# Band offset of Cu on a model SiO₂ with weak pinning

## Problem

A copper electrode fills $x<0$ and touches a model oxide that stands for SiO₂. The work function of the Cu(100) face is $\Phi_M$ = 4.73 eV (compiled value, Patra 2017), and the temperature is $T$ = 300 K. Every entry in the table is an assumed parameter, so the results computed from them belong to the model and not to a measured Cu/SiO₂ contact.

| Assumed quantity | Symbol | Value |
|---|---|---|
| Electron affinity of the oxide | $\chi$ | 0.9 eV |
| Band gap of the oxide | $E_g$ | 9.0 eV |
| Depth of the neutrality level below vacuum | $\Phi_{CNL}$ | 5.5 eV |
| Interface states per area and energy | $D_i$ | 1.0 × 10¹³ cm⁻² eV⁻¹ |
| Distance of the states from the metal | $d$ | 0.2 nm |
| Relative permittivity of the layer $0<x<d$ | $\varepsilon_i/\varepsilon_0$ | 2 |

The states form a uniform sheet at $x=d$ and are in equilibrium with the metal. Their density counts both spins, is constant across the gap and vanishes outside it. The layer between metal and sheet holds no charge, and beyond the sheet the oxide has neither charge nor field.

(a) Derive the offset $\phi_n$ between the Fermi level of the metal and the conduction edge of the oxide.

(b) Evaluate the pinning factor $S$, the electron and hole offsets, the charge of the sheet and the field in the layer.

(c) Find the density of states at which $S=1/2$, and the largest density at which $\phi_n$ stays within $k_BT$ of its value without states.

(d) Find the change of $\phi_n$ when an assumed density $N$ = 2.0 × 10¹² cm⁻² of singly charged positive copper ions is fixed in the plane of the sheet.

(e) Find the factors by which the states and the ions change thermionic emission into the oxide.

(f) If $\Phi_{CNL}$ is inferred from an offset that is uncertain by 0.05 eV, how uncertain is it?

## Solution

### (a) Comments on the derivation

**At "depth below vacuum": the vacuum level depends on position.** Let $q>0$ be the elementary charge and $V(x)$ the electrostatic potential, and let electron energies increase upward. The local vacuum level is

$$E_{vac}(x)=E_{vac}(0)-q\,[V(x)-V(0)].$$

The work function is counted down from this level at the metal. The affinity and the neutrality depth are counted down from it at the sheet:

$$E_F=E_{vac}(0)-\Phi_M,\qquad E_c=E_{vac}(d)-\chi,\qquad E_{CNL}=E_{vac}(d)-\Phi_{CNL}.$$

We take the three depths to be unchanged by contact. The whole effect of contact is then the step $\Delta=E_{vac}(d)-E_{vac}(0)$, which is produced by the sheet and its countercharge on the metal.

**At "offset": one unknown fixes both barriers.** Define the effective work function $\Phi_{eff}=E_{vac}(d)-E_F=\Phi_M+\Delta$. With the valence edge at $E_v=E_c-E_g$, the offsets for electrons and holes are

$$\phi_n=E_c-E_F=\Phi_{eff}-\chi,\qquad \phi_p=E_F-E_v=E_g-\phi_n. \tag{1}$$

Both are energies. To find $\Phi_{eff}$ we need two relations between it and the sheet charge, one from the occupation of the states and one from electrostatics.

**At "neutrality level": the charge is counted from it.** By definition the sheet is neutral when the states below $E_{CNL}$ are full and those above are empty. With the Fermi function $f(E)=1/[1+e^{(E-E_F)/k_BT}]$, the charge per area is

$$\sigma=qD_i\left[(E_{CNL}-E_v)-\int_{E_v}^{E_c}f\,dE\right].$$

An antiderivative of $f$ is $-k_BT\ln[1+e^{-(E-E_F)/k_BT}]$. The integral is therefore $(E_F-E_v)+r$, where

$$r=k_BT\left[\ln\left(1+e^{-\phi_p/k_BT}\right)-\ln\left(1+e^{-\phi_n/k_BT}\right)\right].$$

Each logarithm is positive and smaller than its exponential, so $|r|<k_BT\,e^{-\phi_</k_BT}$, with $\phi_<$ the smaller of the two offsets. We drop $r$ here and evaluate this bound in (b). Since $E_F-E_{CNL}=\Phi_{CNL}-\Phi_{eff}$,

$$\sigma=-qD_i\,(E_F-E_{CNL})=qD_i\,(\Phi_{eff}-\Phi_{CNL}). \tag{2}$$

A Fermi level above the neutrality level thus makes the sheet negative. The temperature has left the equation together with $r$.

**At the sign of the step: a negative sheet raises the oxide levels.** Treat the metal as an ideal conductor with its surface charge at $x=0$. The field vanishes inside it and beyond the sheet, so Gauss's law puts the charge $-\sigma$ on its surface and gives the uniform field $F_x=-\sigma/\varepsilon_i$ in the layer. Here $\varepsilon_i$ is the absolute permittivity, in SI units. Integration gives $V(d)-V(0)=\sigma d/\varepsilon_i$, and multiplication by $-q$ gives

$$\Delta=\Phi_{eff}-\Phi_M=-\frac{q\sigma d}{\varepsilon_i}. \tag{3}$$

Electrons that enter the sheet raise its levels relative to $E_F$, which opposes further transfer.

**At $S$: it comes from solving (2) and (3) together.** Insert (2) into (3) and write $\gamma=q^2D_id/\varepsilon_i$:

$$\Phi_{eff}-\Phi_M=-\gamma\,(\Phi_{eff}-\Phi_{CNL}).$$

Adding $\Phi_M-\Phi_{CNL}$ to both sides and collecting terms gives $(1+\gamma)(\Phi_{eff}-\Phi_{CNL})=\Phi_M-\Phi_{CNL}$. With (1), the offset is

$$\boxed{\;\phi_n=S\,(\Phi_M-\Phi_{CNL})+\Phi_{CNL}-\chi,\qquad S=\frac{1}{1+q^2D_id/\varepsilon_i}\;} \tag{4}$$

One factor $q$ in $\gamma$ converts a number of electrons into charge, and the other converts a potential into an energy.

**At the limits: the offset is a weighted mean.** Equation (4) can be rearranged as

$$\phi_n=S\,(\Phi_M-\chi)+(1-S)\,(\Phi_{CNL}-\chi). \tag{5}$$

For $D_i\to0$ we have $S\to1$ and the unpinned offset $\Phi_M-\chi$. For $D_i\to\infty$ we have $S\to0$ and the pinned offset $\Phi_{CNL}-\chi$, which does not contain the work function. Every finite density gives an offset between these two. We call the pinning weak when $S>1/2$, that is, when the unpinned value has the larger weight.

In terms of the mismatch $W=\Phi_{CNL}-\Phi_M$, equations (2) to (4) give

$$\Delta=(1-S)\,W,\qquad E_F-E_{CNL}=SW,\qquad \sigma=-qD_iSW. \tag{6}$$

The states raise the electron barrier if $W>0$ and lower it if $W<0$. At $W=0$ they leave it unchanged, whatever their density.

**At "equilibrium": the same charge minimises the energy.** At zero temperature, move $n$ electrons per area from the metal to an initially neutral sheet. Bringing them from the Fermi level to the unshifted neutrality level changes the energy per area by $-Wn$. Filling the states above that level costs $n^2/2D_i$, and the field stores $\varepsilon_iF_x^2d/2$. The sum is

$$U(n)=-Wn+\frac{n^2}{2D_i}+\frac{q^2d\,n^2}{2\varepsilon_i}.$$

The coefficient of $n^2$ is positive, so the stationary point is a minimum. It lies at $n=W/(1/D_i+q^2d/\varepsilon_i)=SD_iW$, and $\sigma=-qn$ reproduces (6).

### (b) Comments on the numbers

**At the units of $\gamma$: it is a ratio of two capacitances per area.** Write $\gamma=C_s/C_i$, with $C_s=q^2D_i$ for the states and $C_i=\varepsilon_i/d$ for the layer. In SI units the density is $D_i$ = 6.24 × 10³⁵ m⁻² J⁻¹, and one C²/J is one farad. Hence

$C_s$ = (1.602 × 10⁻¹⁹ C)² × (6.24 × 10³⁵ m⁻² J⁻¹) = 0.0160 F/m²,

$C_i$ = (1.77 × 10⁻¹¹ F/m)/(2.0 × 10⁻¹⁰ m) = 0.0885 F/m².

Their ratio is $\gamma$ = 0.181, so $S$ = **0.847**. The model contact is weakly pinned.

**At the offsets.** The unpinned offset is $\Phi_M-\chi$ = 3.83 eV, and the pinned offset is $\Phi_{CNL}-\chi$ = 4.60 eV. The mismatch is $W$ = 0.77 eV. It is positive, so electrons pass from the copper to the sheet. Equation (4) gives

$\phi_n$ = 0.847 × (−0.77 eV) + 4.60 eV = **3.95 eV**,

and (1) gives $\phi_p$ = **5.05 eV**. The electron barrier rises by $\Delta$ = 0.118 eV, and the hole barrier falls by the same amount.

The smaller offset is $\phi_n$. With $k_BT$ = 25.9 meV, the bound on the dropped term at these offsets is $|r|$ < 1.2 × 10⁻⁶⁸ eV. Keeping $r$ in (2) would add $(1-S)\,r$ to (4), which is smaller still.

**At the charge: weak pinning leaves the Fermi level far from neutrality.** By (6), the Fermi level lies $SW$ = 0.652 eV above the neutrality level, which is more than half of the original mismatch. The sheet holds

$n$ = (1.0 × 10¹³ cm⁻² eV⁻¹) × (0.652 eV) = 6.52 × 10¹² cm⁻²

excess electrons, so $\sigma$ = **−0.0104 C/m²**. The field in the layer is $F_x=-\sigma/\varepsilon_i$ = **0.590 V/nm** and points from the metal to the sheet. An electron that crosses the layer gains the potential energy $qF_xd$ = 0.118 eV, which equals $\Delta$.

### (c) Comments on the density of states

**At "weak": the scale is set by the layer.** The condition $S=1/2$ means $\gamma=1$, or

$$D_{1/2}=\frac{\varepsilon_i}{q^2d}.$$

For the model layer $D_{1/2}$ = **5.53 × 10¹³ cm⁻² eV⁻¹**. The table applies (4) to four assumed densities, with the other data unchanged.

| $D_i$ (cm⁻² eV⁻¹) | $S$ | $\phi_n$ (eV) |
|---|---|---|
| 1.0 × 10¹² | 0.982 | 3.84 |
| 1.0 × 10¹³ | 0.847 | 3.95 |
| 1.0 × 10¹⁴ | 0.356 | 4.33 |
| 1.0 × 10¹⁵ | 0.0524 | 4.56 |

**At "within $k_BT$": this condition also involves the mismatch.** The shift $\Delta=W\gamma/(1+\gamma)$ increases with $\gamma$ toward $W$. For $W>k_BT$, the requirement $\Delta\le k_BT$ becomes $\gamma\le k_BT/(W-k_BT)$, so the largest density is

$$D_{max}=D_{1/2}\,\frac{k_BT}{W-k_BT}.$$

This gives $D_{max}$ = **1.92 × 10¹² cm⁻² eV⁻¹**. The density of the problem lies between $D_{max}$ and $D_{1/2}$: the pinning is weak, yet it shifts the barrier by 4.56 times $k_BT$.

Over what range of densities does the offset pass from its unpinned to its pinned value? The plot shows $\phi_n$ from (4) against $D_i$ on a logarithmic axis, with $d$ = 0.2 nm, $\varepsilon_i/\varepsilon_0$ = 2 and the three depths $\Phi_M$, $\chi$ and $\Phi_{CNL}$ held fixed. The offset stays within $k_BT$ of the unpinned 3.83 eV up to $D_{max}$, has made half of its rise at $D_{1/2}$, and comes close to the pinned 4.60 eV only at densities more than ten times $D_{1/2}$.

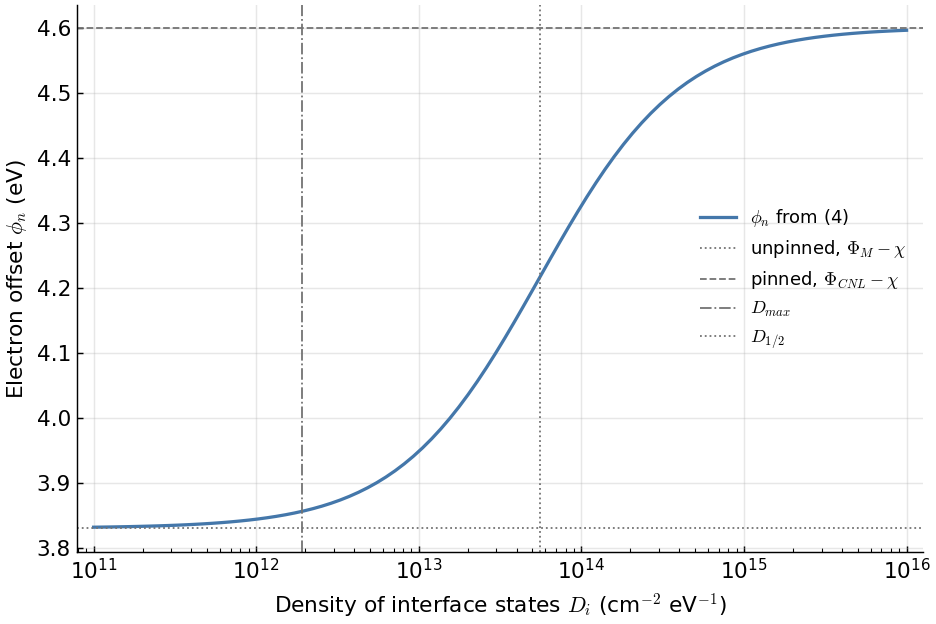

### (d) Comments on the ions

**At fixed charge: the states screen it by the same factor $S$.** Treat the ions as a uniform charge $qN$ per area at $x=d$ that changes neither $D_i$ nor $\Phi_{CNL}$, and keep the field beyond the sheet at zero. Equation (2) still holds, while (3) becomes

$$\Phi_{eff}-\Phi_M=-\frac{q\,(\sigma+qN)\,d}{\varepsilon_i}.$$

This is the earlier problem with $\Phi_M$ replaced by $\Phi_M-q^2Nd/\varepsilon_i$. Equations (4) and (2) then give the changes

$$\delta\phi_n=-S\,\frac{q^2Nd}{\varepsilon_i},\qquad \delta\sigma=qD_i\,\delta\phi_n=-(1-S)\,qN, \tag{7}$$

where $S\gamma=1-S$ was used. The states take up electrons that compensate the fraction $1-S$ of the ionic charge, and the metal compensates the rest.

The unscreened lowering is $q^2Nd/\varepsilon_i$ = 36.2 meV, so

$\delta\phi_n$ = −0.847 × 36.2 meV = **−30.6 meV**.

Setting $\delta\phi_n=-\Delta$ gives the ion density that restores the unpinned offset, $N_0=D_iW$ = 7.7 × 10¹² cm⁻². At that density the ions and the states together are neutral, and the layer has no field.

### (e) Comments on the leakage

**At the exponent: the shift is compared with $k_BT$.** Take the layer to be transparent to electrons and $\phi_n$ to be the emission barrier. For $\phi_n\gg k_BT$, the Richardson law gives the one-way current density from the metal as $J=AT^2e^{-\phi_n/k_BT}$; here $\phi_n/k_BT$ = 153. We take the prefactor $A$ to be the same in all three cases, so that it cancels from the ratios.

Let $J_0$ be the current without states or ions. The states alone give

$J/J_0=e^{-\Delta/k_BT}$ = **0.0104**.

A rise of the barrier by 3.1 % thus divides the emission by 96. Adding the ions multiplies this reduced current by

$e^{-\delta\phi_n/k_BT}$ = **3.27**.

Because $N<N_0$, the current with both states and ions remains below $J_0$, at 0.0341 of it.

### (f) Comments on reading the formula backward

**At the slope: it fixes one combination of parameters.** If the metal is changed while the oxide and sheet parameters stay fixed, (4) gives $\partial\phi_n/\partial\Phi_M=S$. This slope determines $D_id/\varepsilon_i$. Doubling $D_i$ and halving $d$ leaves both offsets unchanged, so the offsets cannot separate the two.

**At the neutrality level: weak pinning magnifies its uncertainty.** Solving (5) for the neutrality depth gives

$$\Phi_{CNL}=\frac{\phi_n+\chi-S\,\Phi_M}{1-S}.$$

With $S$, $\chi$ and $\Phi_M$ known, an uncertainty in $\phi_n$ is multiplied by $1/(1-S)$ = 6.53. An uncertainty of 0.05 eV in the offset therefore becomes **0.33 eV** in $\Phi_{CNL}$. Conversely, at fixed $\chi$, an error in the assumed $\Phi_{CNL}$ enters the computed offset with the weight $1-S$ = 0.153.